# Non-contact oxide thickness from corona charge

Dear colleague,

The thickness of the Al₂O₃ film on your silicon solar-cell wafer follows from the slope of the Kelvin-probe voltage $V$ against the corona charge per area $Q$:

$$\frac{dV}{dQ}=\frac{d}{\varepsilon_{ox}}+\frac{1}{C_s},\qquad d=\varepsilon_{ox}\left(\frac{dV}{dQ}-\frac{1}{C_s}\right).$$

Here $d$ and $\varepsilon_{ox}$ are the thickness and the permittivity of the film, and $C_s$ is the differential capacitance of the silicon per area. I derive this twice, first from potentials and then from a free energy, and both routes also give $C_s$ in accumulation.

## Conventions

The silicon is p-type with acceptor density $N$ and fills $x>0$. The film fills $-d<x<0$, and the corona charge sits at $x=-d$. The potential $\psi$ is zero deep in the silicon, which is grounded, and $q>0$ is the elementary charge. A fixed charge $Q_f$ per area sits at the interface $x=0$.

$V$ is the bias on the probe that makes the field in the air gap zero. It then equals $\psi(-d)$ plus a constant $V_0$, which collects the work function of the probe and the surface dipole. I take $V_0$ and $Q_f$ to be independent of the dose.

With no field in the gap, Gauss's law gives the displacement $D=Q$ in the film and, just inside the silicon,

$$D(0^+)=\sigma\equiv Q+Q_f .$$

The silicon carries the charge $-\sigma$ per area. Negative $\sigma$ therefore means positive charge in the silicon, which is hole accumulation. I take $Q<0$ and $Q_f<0$ throughout.

## First route: adding potentials

The field in the film is $Q/\varepsilon_{ox}$. Integrating it across the film and writing $\psi_s=\psi(0)$ gives

$$V=V_0+\frac{Qd}{\varepsilon_{ox}}+\psi_s .$$

Since $Q_f$ is fixed, $d\sigma=dQ$. With the definition $C_s=d\sigma/d\psi_s$, differentiation gives

$$\frac{dV}{dQ}=\frac{d}{\varepsilon_{ox}}+\frac{1}{C_s}.$$

To find $C_s$, let the holes follow Boltzmann statistics, let all acceptors be ionised, and leave out the electrons. With $v=-q\psi/kT$ the hole density is $Ne^{v}$, and Poisson's equation reads

$$\varepsilon_s\psi''=-qN\left(e^{v}-1\right).$$

Multiply by $\psi'$ and integrate from $x$ to the interior, where $\psi$ and $\psi'$ vanish:

$$\tfrac12\varepsilon_s\psi'^2=NkT\left(e^{v}-1-v\right).$$

At the interface $-\varepsilon_s\psi'=\sigma$. Writing $v_s$ for the value of $v$ there,

$$\sigma^2=2\varepsilon_s kTN\left(e^{v_s}-1-v_s\right).$$

Differentiate, using $dv_s=-q\,d\psi_s/kT$:

$$\sigma\,d\sigma=-\varepsilon_s qN\left(e^{v_s}-1\right)d\psi_s .$$

Because $\sigma=-|\sigma|$ in accumulation,

$$\frac1{C_s}=\frac{|\sigma|}{\varepsilon_s qN\left(e^{v_s}-1\right)}=\frac{2kT}{q|\sigma|}\left[1-\frac{v_s}{e^{v_s}-1}\right].$$

The second form follows when the expression for $\sigma^2$ is inserted. For $v_s>0$ the bracket lies between 0 and 1, and it tends to 1 as $v_s$ grows.

## Second route: curvature of a free energy

This route starts from energy and entropy and uses neither Poisson's equation for $\psi$ nor a Boltzmann factor. Let $A(Q)$ be the free energy per area of the charged stack, with the silicon interior as a reservoir of holes. Carrying $dQ$ reversibly, at constant temperature, from the grounded interior to the outer surface costs the electrical work $(V-V_0)\,dQ$. Hence

$$V-V_0=\frac{dA}{dQ},\qquad \frac{dV}{dQ}=\frac{d^2A}{dQ^2}.$$

The film stores the field energy $Q^2d/2\varepsilon_{ox}$. The silicon adds $A_s(\sigma)$, the minimum of its field energy plus the free energy of its holes.

Let the hole density be $p=N(1+u)$. Gauss's law gives $D'=qNu$. For an ideal gas of holes exchanging particles with the interior, the excess free energy per volume is $kT[p\ln(p/N)-p+N]$. Therefore

$$A_s(\sigma)=\min_D\int_0^\infty L\,dx,\qquad L=\frac{D^2}{2\varepsilon_s}+kTN\left[(1+u)\ln(1+u)-u\right],$$

with $D(0^+)=\sigma$ and $D(\infty)=0$. $L$ is convex in $D$ and $D'$, so the stationary profile is the minimum. Two facts about this profile suffice.

**The end-point derivative.** Change $\sigma$ by $\delta\sigma$. After integration by parts, the Euler–Lagrange equation removes the integral and leaves the boundary term at $x=0$. Since $\partial L/\partial D'=(kT/q)\ln(1+u)$,

$$\frac{dA_s}{d\sigma}=-\frac{kT}{q}\ln(1+u_s),$$

where $u_s$ is the value of $u$ at the interface.

**The conserved quantity.** $L$ does not contain $x$ explicitly, so $D'\,\partial L/\partial D'-L$ is constant. It vanishes deep in the silicon, which gives

$$kTN\left[u-\ln(1+u)\right]=\frac{D^2}{2\varepsilon_s}.$$

At the interface $D=\sigma$. Differentiating there with respect to $\sigma$,

$$\frac{1}{1+u_s}\frac{du_s}{d\sigma}=\frac{\sigma}{\varepsilon_s kTN\,u_s}.$$

Insert this in the derivative of $dA_s/d\sigma$:

$$\frac{d^2A_s}{d\sigma^2}=-\frac{\sigma}{\varepsilon_s qN u_s}=\frac{|\sigma|}{\varepsilon_s qNu_s}.$$

Adding the film's curvature $d/\varepsilon_{ox}$ gives

$$\frac{dV}{dQ}=\frac{d}{\varepsilon_{ox}}+\frac{|\sigma|}{\varepsilon_s qNu_s}.$$

The last term is $1/C_s$: comparing the end-point derivative with $\psi_s$ gives $u_s=e^{v_s}-1$, and the two routes agree.

## What this means for your film

The silicon term is positive and smaller than $2kT/(q|\sigma|)$, so the thickness is bracketed:

$$\varepsilon_{ox}\left(\frac{dV}{dQ}-\frac{2kT}{q|\sigma|}\right)<d<\varepsilon_{ox}\frac{dV}{dQ}.$$

In strong accumulation, $v_s\gg1$, the lower limit approaches $d$. The upper limit approaches $d$ when $|\sigma|\gg 2kT\varepsilon_{ox}/(qd)$, and then $d\approx\varepsilon_{ox}\,dV/dQ$.

Take a model of your stack at 300 K with a film of 20 nm and $N$ = 10¹⁶ cm⁻³. The relative permittivity of the film, 9, is assumed, and so is a fixed charge of 10¹² negative elementary charges per cm². For silicon the compiled relative permittivity is 11.7 (Ioffe Institute). The table gives the calculated slope and both limits.

| Negative corona charges (cm⁻²) | $-\psi_s$ (mV) | $dV/dQ$ (V m²/C) | Upper limit (nm) | Lower limit (nm) |
|---|---|---|---|---|
| 2 × 10¹¹ | 157 | 277.5 | 22.11 | 19.97 |
| 5 × 10¹¹ | 169 | 272.3 | 21.70 | 19.98 |
| 10¹² | 183 | 267.0 | 21.28 | 19.99 |

At the middle dose, leaving out $1/C_s$ would make the film appear 1.70 nm too thick, which is 8.49 % of its thickness. Across the table this excess falls as the dose rises. Subtracting $2kT/(q|\sigma|)$ from the slope brings the result closer to $d$ at each of the three doses.

The thickness limits are plotted against $|\sigma|/q$, the corona and fixed charges per area counted together, for the model film of 20 nm with relative permittivity 9, on silicon with $N$ = 10¹⁶ cm⁻³ at 300 K. Both limits close in on $d$ as the charge grows, and the lower limit gets there at a much smaller charge than the upper one.

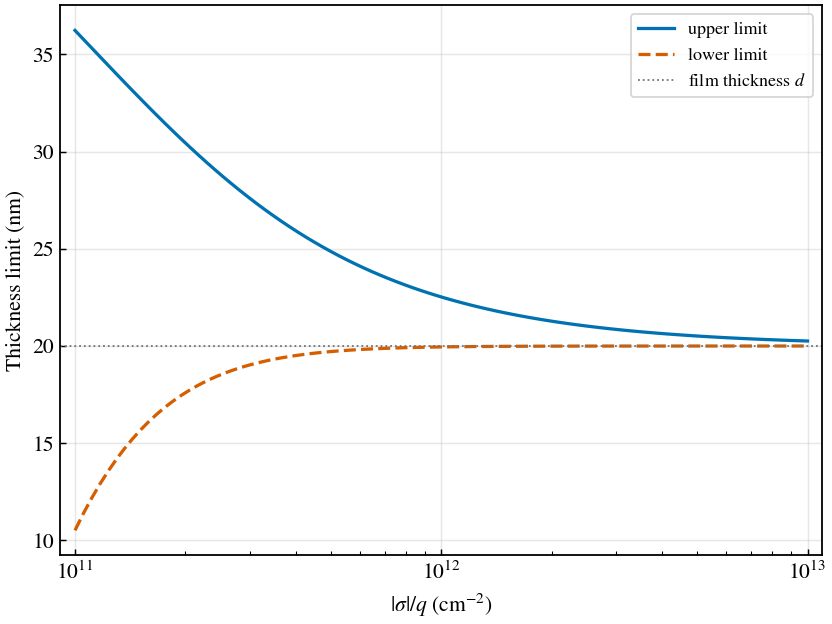

If you know the sign of $Q_f$ but not its size, replace $|\sigma|$ by $|Q|$ in the lower limit. Both charges are negative, so $|\sigma|>|Q|$ and the limit remains valid, though wider. At a given slope and $C_s$, $d$ is proportional to $\varepsilon_{ox}$, so a relative error in the permittivity passes unchanged to the thickness.

## What each route assumes

**Both routes** assume laterally uniform layers, a linear dielectric film, and a corona charge that stays on the outer surface. The interface charge, including any trapped charge, and the surface dipole do not change with the dose. The silicon is in equilibrium at each reading.

**The first route** needs, for the slope formula, that $\psi_s$ be a differentiable function of $\sigma$. Its expression for $C_s$ further assumes Boltzmann statistics, full ionisation and no electrons.

**The second route** assumes reversible charging at constant temperature and a free energy that depends locally on $D$ and $p$. Its expression for $C_s$ assumes the entropy of an ideal gas of holes, full ionisation and no electrons. The Boltzmann relation between $p$ and $\psi$ then results from the minimisation.